# Zeta sum rules for degenerate fundamentals

A degenerate vibration can run as a circular motion that carries angular momentum. The Coriolis constant $\zeta$ measures how much. The individual constants can depend on the force field, but their sum is fixed by the geometry and the masses. We solve the three-atom case, derive the general rule, and then add a fourth atom to see two constants change while their sum stays put.

## Definitions and signs

We assume small harmonic vibrations. The origin is the centre of mass, $z$ is the threefold axis, and $xz$ is a symmetry plane. A mode is a unit vector $\mathbf l$ of mass-weighted displacements: at amplitude $Q$, atom $i$ moves by $\mathbf s_i=\mathbf l_iQ/\sqrt{m_i}$.

Degenerate modes come in pairs $(a,b)$. To fix the sign of $\zeta$, we require each pair to transform under $C_{3v}$ like the unit vectors $(\mathbf e_x,\mathbf e_y)$. For pairs $s$ and $t$ define

$$\zeta_{st}=\sum_i\left(\mathbf l_{sa,i}\times\mathbf l_{tb,i}\right)\cdot\mathbf e_z,\qquad \zeta_t=\zeta_{tt}.\tag{1}$$

For one pair, the axial component of $\sum_i m_i\mathbf s_i\times\dot{\mathbf s}_i$ is $\zeta(Q_a\dot Q_b-Q_b\dot Q_a)$. Its quantum values are $\zeta\ell\hbar$, with $\ell=\pm1$ when one quantum is excited.

The rotational constants are $A=h/(8\pi^2cI_A)$ and $B=h/(8\pi^2cI_B)$, where $I_A$ is the moment of inertia about $z$ and $I_B$ that about $x$. Let $J$ be the total angular momentum quantum number and $K\hbar$ the axial component. The frame then carries $(K-\zeta\ell)\hbar$ about $z$. For a rigid frame, to first order in the Coriolis coupling, the rotational term is

$$F=B\left[J(J+1)-K^2\right]+A(K-\zeta\ell)^2.\tag{2}$$

The levels $\ell=\pm1$ of given $J$ and $K$ are therefore split by $4|\zeta K|A$.

## The smallest model: H₃⁺

Model the hydrogen-plasma ion H₃⁺ as three masses $m$ on a ring of radius $\rho$, at angles $\phi_j=2\pi j/3$ with $j=0,1,2$. Let $\hat{\mathbf r}_j$ and $\hat{\mathbf t}_j$ be the radial and counterclockwise tangential unit vectors.

Three of the nine displacements are nondegenerate: translation along $z$, rotation about $z$, and the breathing mode $\mathbf l_j=\hat{\mathbf r}_j/\sqrt3$. The other six form three orthonormal pairs. Their constants follow from Eq. (1) with $\hat{\mathbf r}_j\times\hat{\mathbf t}_j=\mathbf e_z$.

| Pair | Member $a$ | Member $b$ | $\zeta$ |
|---|---|---|---|
| $T$ | $(\cos\phi_j\,\hat{\mathbf r}_j-\sin\phi_j\,\hat{\mathbf t}_j)/\sqrt3$ | $(\sin\phi_j\,\hat{\mathbf r}_j+\cos\phi_j\,\hat{\mathbf t}_j)/\sqrt3$ | $+1$ |
| $D$ | $(\cos\phi_j\,\hat{\mathbf r}_j+\sin\phi_j\,\hat{\mathbf t}_j)/\sqrt3$ | $(\sin\phi_j\,\hat{\mathbf r}_j-\cos\phi_j\,\hat{\mathbf t}_j)/\sqrt3$ | $-1$ |
| $Z$ | $\sqrt{2/3}\,\cos\phi_j\,\mathbf e_z$ | $\sqrt{2/3}\,\sin\phi_j\,\mathbf e_z$ | $0$ |

$T$ is translation along $x$ and $y$, and $Z$ tilts the ring. The deformation $D$ is $T$ with its tangential part reversed. This reversal commutes with the symmetry operations, so $D$ obeys the sign convention.

Since $T$ and $Z$ are rigid motions, $D$ is the degenerate vibration, of species $E'$, whatever the force constants:

$$\zeta=-1.$$

To interpret the sign, set $Q_a\propto\cos\omega t$ and $Q_b\propto\sin\omega t$. Atom $j$ then moves as $\cos(\phi_j-\omega t)\,\hat{\mathbf r}_j+\sin(\phi_j-\omega t)\,\hat{\mathbf t}_j$. The distortion pattern travels counterclockwise while each atom circles clockwise.

### Frequencies and numbers

Let $\delta_j$ be the stretch of the side opposite atom $j$, and take

$$V=\tfrac12f\sum_j\delta_j^2+f'\sum_{j<k}\delta_j\delta_k.$$

With breathing amplitude $Q_1$, projecting the displacements on the sides gives

$$\delta_j=\frac{Q_1-Q_a\cos\phi_j-Q_b\sin\phi_j}{\sqrt m}.$$

Hence $V=\tfrac12\omega_1^2Q_1^2+\tfrac12\omega_2^2(Q_a^2+Q_b^2)$, with

$$\omega_1^2=\frac{3(f+2f')}{m},\qquad \omega_2^2=\frac{3(f-f')}{2m}.$$

Take $m$ = 1.008 amu, an assumed side $d=\sqrt3\rho$ of 0.9 Å and an assumed $f$ = 200 N/m. The table lists the model's wavenumbers $\tilde\nu=\omega/(2\pi c)$, and $\zeta$ from a numerical diagonalisation in all nine coordinates.

| Assumed $f'$ (N/m) | $\tilde\nu_1$ (cm⁻¹) | $\tilde\nu_2$ (cm⁻¹) | $\zeta$ |
|---|---|---|---|
| −20 | 2843 | 2357 | -1.000 |
| 20 | 3482 | 2132 | -1.000 |

The moments $I_A=md^2$ and $I_B=md^2/2$ give $A$ = 20.6 cm⁻¹ and $B$ = 41.3 cm⁻¹. For both force fields, Eq. (2) splits the $K=1$ levels by 82.6 cm⁻¹.

## The general rule is a trace

Now add $n$ atoms on the axis. Each brings one pair, its own $x$ and $y$ displacements, with $\zeta=+1$. Over all degenerate pairs, the trace of $\zeta_{st}$ is $n+1-1+0=n$.

The force matrix commutes with the symmetry operations. By Schur's lemma, the normal modes follow from these pairs by one orthogonal transformation, the same for the $a$ and $b$ members. It leaves the trace unchanged, so the vibrational sum is $n$ minus the contributions of the rigid motions.

- **Translation.** The pair $\sqrt{m_i/m_{\rm tot}}\,(\mathbf e_x,\mathbf e_y)$, with $m_{\rm tot}$ the total mass, has $\zeta=1$.
- **Rotation.** The pair is $\mathbf l_{a,i}=\sqrt{m_i/I_B}\,(z_i,0,-x_i)$ and $\mathbf l_{b,i}=\sqrt{m_i/I_B}\,(0,z_i,-y_i)$, so $\zeta=\sum_i m_iz_i^2/I_B$. Threefold symmetry gives $\sum_i m_iy_i^2=I_A/2$. Thus $\sum_i m_iz_i^2=I_B-I_A/2$ and $\zeta=1-\tfrac12(B/A)$.

Subtracting both leaves, for the $n+1$ degenerate vibrations,

$$\boxed{\sum_t\zeta_t=n-2+\frac12\frac{B}{A}}\tag{3}$$

This holds for harmonic vibrations of a molecule with $n$ axial atoms and one set of three equivalent off-axis atoms in the symmetry planes. In $C_{3v}$ the sum runs over the $E$ modes, and in $D_{3h}$ over $E'$ and $E''$ together.

In a planar molecule the single $E''$ pair is the rotation $Z$, so the sum runs over $E'$. Planarity also gives $I_A=2I_B$, or $B/A=2$. For H₃⁺, with $n=0$, Eq. (3) returns the value $-1$ found above.

## One more atom: two constants with a fixed sum

Place an atom of mass $M$ at height $z_0$ above the ring. With $\mu=3mM/(3m+M)$,

$$I_A=3m\rho^2,\qquad I_B=\tfrac32m\rho^2+\mu z_0^2,\qquad \beta\equiv\frac12\frac{B}{A}=\frac{I_A}{2I_B}.$$

Let $S$ be the normalised pair in which this atom moves along $+x$ or $+y$ against the rigid ring, with the centre of mass at rest. It has $\zeta=1$. The rotation is $\sqrt{1-\beta}\,S-\sqrt\beta\,Z$, so the vibrations are spanned by $D$ and

$$W=\sqrt\beta\,S+\sqrt{1-\beta}\,Z.$$

In the basis $(D,W)$ the matrix $\zeta_{st}$ is $\mathrm{diag}(-1,\beta)$. The cross terms vanish because the displacements of $D$ sum to zero and those of $Z$ lie along $z$.

Set $f'=0$ and join the apex to each ring atom by an unstressed spring of constant $g$ and length $L=\sqrt{\rho^2+z_0^2}$. The $a$ members stretch spring $j$ by

$$\frac{\rho}{L}\cos\phi_j\left(\frac{Q_D}{\sqrt{3m}}-\frac{Q_W}{\sqrt{\beta\mu}}\right).$$

Since $W$ does not stretch the ring, the mass-weighted force matrix $\Lambda$ has the elements

$$\Lambda_{DD}=\frac{3f}{2m}+\frac{G}{3m},\qquad \Lambda_{WW}=\frac{G}{\beta\mu},\qquad \Lambda_{DW}=-\frac{G}{\sqrt{3m\beta\mu}},$$

where $G=3g\rho^2/(2L^2)$. Its eigenvalues are

$$\omega_\pm^2=\tfrac12(\Lambda_{DD}+\Lambda_{WW}\pm\Delta),\qquad \Delta=\sqrt{(\Lambda_{WW}-\Lambda_{DD})^2+4\Lambda_{DW}^2}.$$

The weight of $W$ in the two modes is $(1\pm\kappa)/2$, with $\kappa=(\Lambda_{WW}-\Lambda_{DD})/\Delta$. Therefore

$$\zeta_\pm=\frac{\beta-1}{2}\pm\frac{\beta+1}{2}\,\kappa.$$

The force constants enter through $\kappa$, which cancels in the sum $\zeta_++\zeta_-=\beta-1$. This is Eq. (3) for $n=1$.

For a model pyramid with the masses of the process gas NF₃, take $M$ = 14.007 amu and $m$ = 18.998 amu. Assume $\rho$ = 1.2 Å, $z_0$ = 0.6 Å and $g$ = 400 N/m, so that $\beta$ = 0.910.

| Assumed $f$ (N/m) | $\tilde\nu_+$ (cm⁻¹) | $\tilde\nu_-$ (cm⁻¹) | $\zeta_+$ | $\zeta_-$ | Sum |
|---|---|---|---|---|---|
| 50 | 974.6 | 237 | 0.581 | -0.671 | -0.090 |
| 150 | 988.0 | 405 | 0.487 | -0.577 | -0.090 |
| 300 | 1015 | 557 | 0.288 | -0.378 | -0.090 |

Stiffening the ring lowers $\zeta_+$ and raises $\zeta_-$ by the same amount.

The plot below follows $\zeta_+$, $\zeta_-$ and their sum as $f$ varies, with the same masses and geometry and $g$ = 400 N/m. The two constants cross at $f$ = 487 N/m, where $\Lambda_{DD}=\Lambda_{WW}$ and the upper mode changes from mostly $W$ to mostly $D$. Their sum stays at $\beta-1$ = -0.090 throughout.

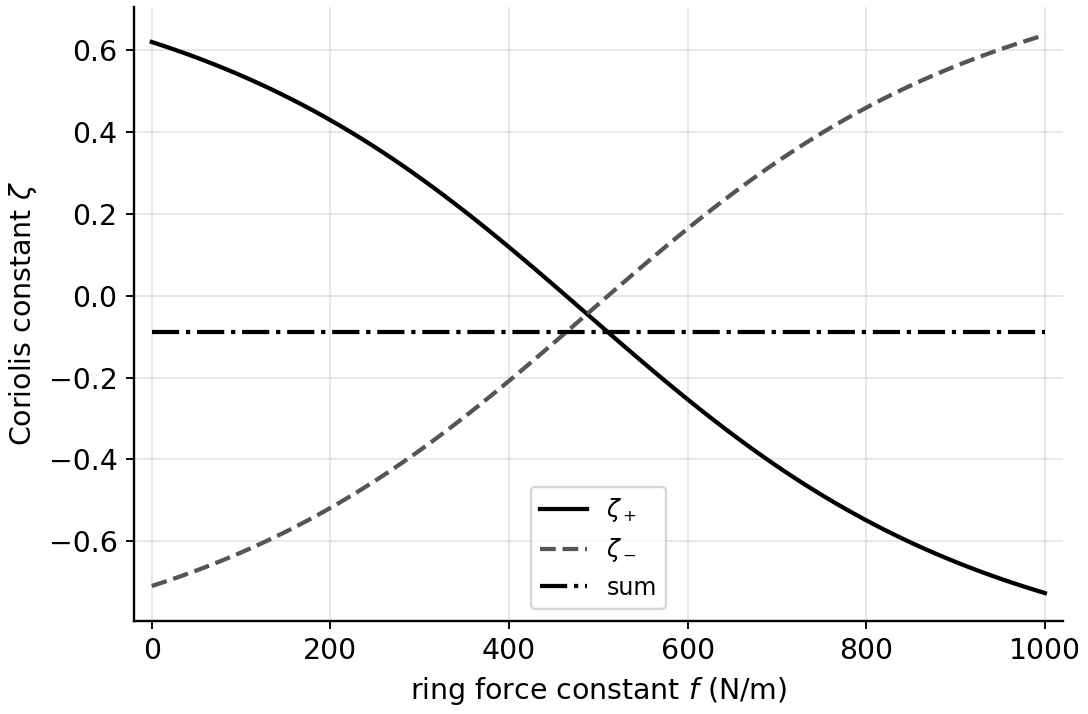

## Tetrahedral XY₄ and octahedral XY₆

Here the modes that transform like $(x,y,z)$ are triplets, of species $F_2$ in XY₄ and $F_{1u}$ in XY₆. Equation (1) applies to their $x$ and $y$ members. Let $\mathbf u_j$ be the $N$ unit bond vectors. In both geometries $\sum_j u_{jx}^2=\sum_j u_{jy}^2=\sum_j u_{jz}^2=N/3$.

The displacements contain three such triplets:

1. **Motion of the central atom** has $\zeta=1$.
2. **Radial motion of the ligands**, with $x$ member proportional to $u_{jx}\mathbf u_j$, has $\zeta=0$, because its $x$ and $y$ members are parallel on each atom.
3. **Tangential motion of the ligands** has the $x$ member $\mathbf e_x-u_{jx}\mathbf u_j$, of squared norm $N-N/3$. Its cross product with the $y$ member has the $z$ component $1-u_{jx}^2-u_{jy}^2=u_{jz}^2$. Thus $\zeta=(N/3)/(N-N/3)=1/2$.

The trace is $3/2$. The rotations belong to another species, $F_1$ or $F_{1g}$, so we subtract just the translation, with $\zeta=1$. The two remaining triplets, the fundamentals $\nu_3$ and $\nu_4$, obey

$$\boxed{\zeta_3+\zeta_4=\tfrac12}$$

In a tetrahedral model of SiH₄ or an octahedral model of WF₆, either constant therefore fixes the other, independently of the masses and of the harmonic force field.